## A film that sets its own thickness while the acid sets the etch rate

I consider a flat aluminium surface under a compact alumina film of thickness $L(t)$, in contact with phosphoric acid. Oxidation of the metal thickens the film and the acid thins it. I want the thickness at which the two balance, a proof that the film goes there, and the speed at which the metal recedes.

### Premises and conventions

Current densities refer to the flat area of the surface. A current that oxidises metal counts as positive.

1. The film is laterally uniform, free of pores and of composition $\mathrm{Al_2O_3}$. The metal is oxidised to $\mathrm{Al^{3+}}$.
2. The potential drop across the film is $V>0$. It is held constant unless I say otherwise, and the field in the film is $E=V/L$.
3. Ions cross the film by the one-way high-field law
$$i_g=i_0\,e^{BV/L},\qquad i_0>0,\; B>0 .$$
Here $B$ is a length per voltage, so the exponent is a pure number. Both $i_0$ and $B$ are constants at fixed temperature.
4. Every oxidised aluminium atom first becomes part of the film. No metal ion passes directly into the acid.
5. The acid removes oxide chemically at a constant speed $u$, independent of $L$ and $V$.

Premise 5 involves no electron transfer. I nevertheless express $u$ as a current, namely the growth current that would replace the lost oxide. One formula unit $\mathrm{Al_2O_3}$ has mass $m_{ox}$ and takes six elementary charges $e$ to form. With the film density $\rho_{ox}$, the film volume formed per unit charge is
$$\kappa=\frac{m_{ox}}{6e\,\rho_{ox}},\qquad\text{so}\qquad u=\kappa\, i_d .$$
This defines the equivalent dissolution current $i_d$.

One metal atom of mass $m_{Al}$ gives up three elementary charges. With the metal density $\rho_{Al}$, the metal volume consumed per unit charge is
$$\mu=\frac{m_{Al}}{3e\,\rho_{Al}} .$$

### Balance of the film

Volume per area is thickness. Growth adds $\kappa i_g$ per unit time and dissolution removes $\kappa i_d$, hence
$$\frac{dL}{dt}=f(L)=\kappa\left(i_0e^{BV/L}-i_d\right). \tag{1}$$

A steady film needs $f(L)=0$, that is, $e^{BV/L}=i_d/i_0$. For finite $L>0$ the left side exceeds 1, so a solution requires $i_d>i_0$. Under that condition I take the logarithm and solve for $L$:
$$\boxed{L_*=\frac{BV}{\Lambda},\qquad \Lambda=\ln\frac{i_d}{i_0}>0 .}\tag{2}$$

The solution is unique because $e^{BV/L}$ decreases strictly with $L$. The steady field is $E_*=V/L_*=\Lambda/B$, which does not contain $V$. A higher voltage therefore gives a proportionally thicker film at the same field.

If $i_d\le i_0$, I use $e^y-1\ge y$ to find
$$\frac{dL}{dt}\ge\kappa i_0\left(e^{BV/L}-1\right)\ge\frac{\kappa i_0BV}{L}.$$
Multiplying by $2L$ and integrating gives $L^2(t)\ge L^2(0)+2\kappa i_0BVt$. The film then grows without bound, and there is no steady state under premise 3.

### Stability

Let $i_d>i_0$ and let the film start at any $L(0)>0$. Since $f$ decreases strictly and vanishes at $L_*$,

- for $L<L_*$, $f>0$ and the film thickens;
- for $L>L_*$, $f<0$ and the film thins.

The function $f$ is smooth for $L>0$, so two solutions of (1) cannot cross, and $L(t)$ cannot pass through the constant solution $L_*$. It is therefore monotonic and bounded, and it has a limit. At that limit $f$ must vanish, since otherwise $L$ would keep moving at a speed bounded away from zero. The limit is $L_*$. The steady film is thus reached from every positive starting thickness, not merely from nearby ones.

For the rate of approach I differentiate $f$ at $L_*$, where $i_0e^{BV/L_*}=i_d$:
$$f'(L_*)=-\kappa i_d\frac{BV}{L_*^2}=-\frac{u\Lambda}{L_*}.$$
A small deviation $\delta=L-L_*$ obeys $d\delta/dt=-\delta/\tau$ to first order, with
$$\tau=\frac{L_*}{u\Lambda}=\frac{BV}{u\Lambda^2}. \tag{3}$$
This is the time to dissolve a thickness $L_*$, divided by $\Lambda$.

For a finite deviation I set $s=L/L_*$. Then $BV/L=\Lambda/s$ and $i_g=i_d\,e^{\Lambda(1/s-1)}$. Separating variables in (1) gives the time from $s_1$ to $s_2$, both on the same side of 1:
$$t=\tau\Lambda\int_{s_1}^{s_2}\frac{ds}{e^{\Lambda(1/s-1)}-1}. \tag{4}$$

For $s<1$, the inequality $e^y-1>y$ with $y=\Lambda(1-s)/s$ bounds the integrand by $s/[\Lambda(1-s)]$, which is less than $1/[\Lambda(1-s)]$. Therefore
$$t<\tau\ln\frac{1-s_1}{1-s_2}\qquad(s_1<s_2<1).$$
A film that is too thin recovers faster than the linear estimate says.

### Recession of the metal

The metal surface recedes at the speed $r=\mu i_g$, since each unit of ionic charge consumes the metal volume $\mu$. At the steady thickness $i_g=i_d$, so
$$\boxed{r_*=\mu i_d=\frac{\mu}{\kappa}\,u .}\tag{5}$$

For a given metal, $r_*$ depends on $i_d$ and on none of $V$, $B$ and $i_0$. These three quantities fix how thick the film must be for its growth current to match the dissolution.

The same conclusion follows from counting atoms. The acid removes $\rho_{ox}u/m_{ox}$ formula units per area and time, each with two aluminium atoms. A steady film holds a constant number of atoms, so the metal must supply the same flux. Its recession speed is $2(\rho_{ox}u/m_{ox})(m_{Al}/\rho_{Al})$, which equals $\mu u/\kappa$.

During a transient the rate differs from $r_*$, but the total is simple. I integrate $dL/dt=\kappa(i_g-i_d)$ over time and multiply by $\mu/\kappa$. The metal depth consumed is
$$h(t)=\mu\int_0^t i_g\,dt'=r_*t+\frac{\mu}{\kappa}\,[L(t)-L(0)]. \tag{6}$$
This step uses no growth law, so (6) also holds while $V$ changes. Going from one steady film to another costs a single extra depth $(\mu/\kappa)\Delta L$. The long-time slope stays $r_*$.

### Two responses to the acid

From (2) and (5), at fixed $V$, $B$ and $i_0$,
$$\frac{\partial\ln L_*}{\partial\ln i_d}=-\frac1\Lambda,\qquad \frac{\partial\ln r_*}{\partial\ln i_d}=1 .$$
The etch rate follows the dissolution current in proportion, while the thickness follows it through a logarithm. Doubling $i_d$ doubles $r_*$ and multiplies $L_*$ by $\Lambda/(\Lambda+\ln2)$.

### What premises 3 and 4 contribute

**Reverse hops.** The one-way law omits ions that hop against the field. For hops over symmetric barriers, the field lowers the forward barrier and raises the reverse one by equal amounts. The net current is then
$$i_g=i_0\left(e^{BV/L}-e^{-BV/L}\right)=2i_0\sinh\frac{BV}{L}.$$
This falls strictly from infinity to zero as $L$ grows, so a steady thickness exists for every $i_d>0$:
$$L_{\rm net}=\frac{BV}{\operatorname{arsinh}(i_d/2i_0)} .$$
The threshold $i_d>i_0$ therefore belongs to the one-way law.

To compare the two thicknesses above that threshold I put $q=i_0/i_d<1$ and write
$$\operatorname{arsinh}\frac1{2q}=\ln\frac1q+\ln\frac{1+\sqrt{1+4q^2}}2 .$$
Since $\sqrt{1+4q^2}\le1+2q^2$, the last term lies between 0 and $\ln(1+q^2)\le q^2$. The one-way law overestimates the thickness, and the relative difference $(L_*-L_{\rm net})/L_*$ is less than $q^2/\Lambda$. The steady etch rate remains $\mu i_d$, because (5) uses the balance $i_g=i_d$ and not the form of $i_g$.

**Direct ejection.** Suppose instead that a constant fraction $\varepsilon$ of the oxidised aluminium stays as film, with $0<\varepsilon\le1$, and the rest passes directly into the acid. The film balance becomes $dL/dt=\kappa(\varepsilon i_g-i_d)$. With the one-way law and $i_d>\varepsilon i_0$, the steady values are
$$i_g=\frac{i_d}{\varepsilon},\qquad L=\frac{BV}{\ln[i_d/(\varepsilon i_0)]},\qquad r=\frac{\mu i_d}{\varepsilon}.$$
The statement that $i_d$ alone sets the etch rate of a given metal thus rests on premise 4, $\varepsilon=1$. With ejection, $\varepsilon$ enters as well.

### Numerical illustration: a model alumina film on aluminium in phosphoric acid

I return to premises 1–5. The model has these parameters:

- assumed growth constants $i_0=$ 10⁻¹⁶ A/cm² and $B=$ 30 nm/V;
- an assumed dissolution current $i_d=$ 3 × 10⁻⁵ A/cm²;
- assumed densities of 3.0 g/cm³ for the film and 2.7 g/cm³ for the metal;
- atomic masses of 26.98 amu for Al and 16.00 amu for O.

The results describe this model and are not measured properties of a particular bath.

The volumes per charge are $\kappa=$ 5.87 × 10⁻⁵ cm³/C and $\mu=$ 3.45 × 10⁻⁵ cm³/C. The acid removes film at $u=$ 0.0176 nm/s, and $\Lambda=$ 26.4. Equations (2) and (5) then give three steady states:

| Film voltage (V) | Dissolution current (A/cm²) | Thickness (nm) | Field (V/nm) | Metal etch rate (nm/s) |
|---|---|---|---|---|
| 10 | 3 × 10⁻⁵ | 11.4 | 0.881 | 0.0104 |
| 11 | 3 × 10⁻⁵ | 12.5 | 0.881 | 0.0104 |
| 10 | 6.00 × 10⁻⁵ | 11.1 | 0.904 | 0.0207 |

Between the first two rows the voltage changes the thickness and leaves the field and the etch rate alone. Between the first and third rows the doubled dissolution current doubles the etch rate, while the film thins by 2.56 %.

Now I step the voltage from the first row to the second at fixed $i_d$. Just after the step the film still has its old thickness, so the growth current jumps to $i_0(i_d/i_0)^{V_2/V_1}=$ 4.22 × 10⁻⁴ A/cm². The new relaxation time from (3) is 26.8 s. By (4), the thickness gap shrinks to a fraction 0.01 of its initial value in 95.8 s. The linear estimate $\tau\ln(1/\text{fraction})$ is 124 s, which is longer, as the inequality for thin films requires.

How can a higher voltage thicken the film and yet leave the steady growth current unchanged? The plot shows $i_g$ against $L$ at 10 V and 11 V, with $i_0=$ 10⁻¹⁶ A/cm², $B=$ 30 nm/V and $i_d=$ 3 × 10⁻⁵ A/cm² held fixed. At the old thickness the step lifts the growth current far above $i_d$, and as the film thickens the current falls along the upper curve until it meets the same horizontal line at the new $L_*$.

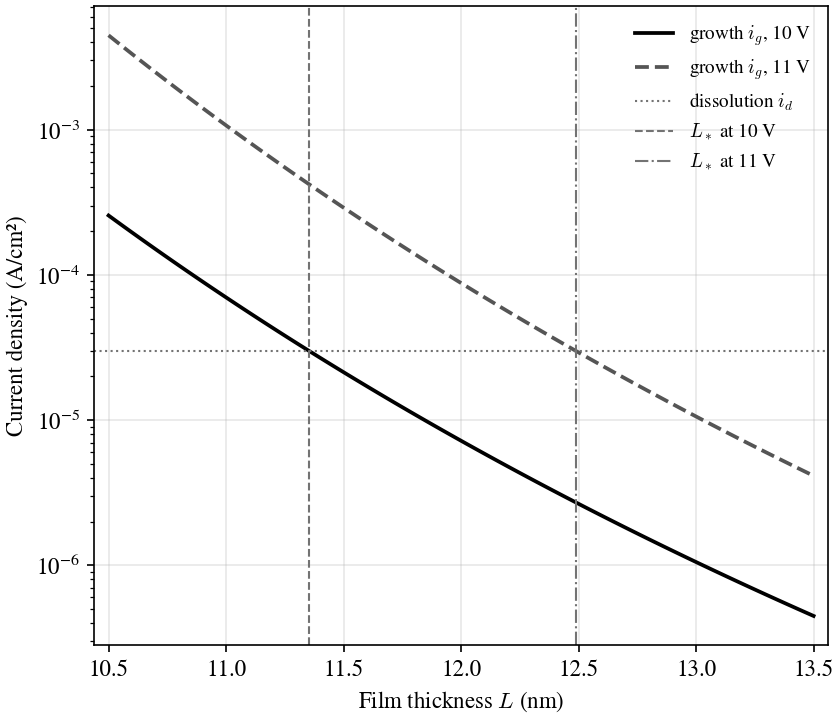

Once the new steady state is reached, (6) gives an extra metal loss of 0.668 nm for the whole step. The metal then recedes at 0.0104 nm/s, the same rate as before the step.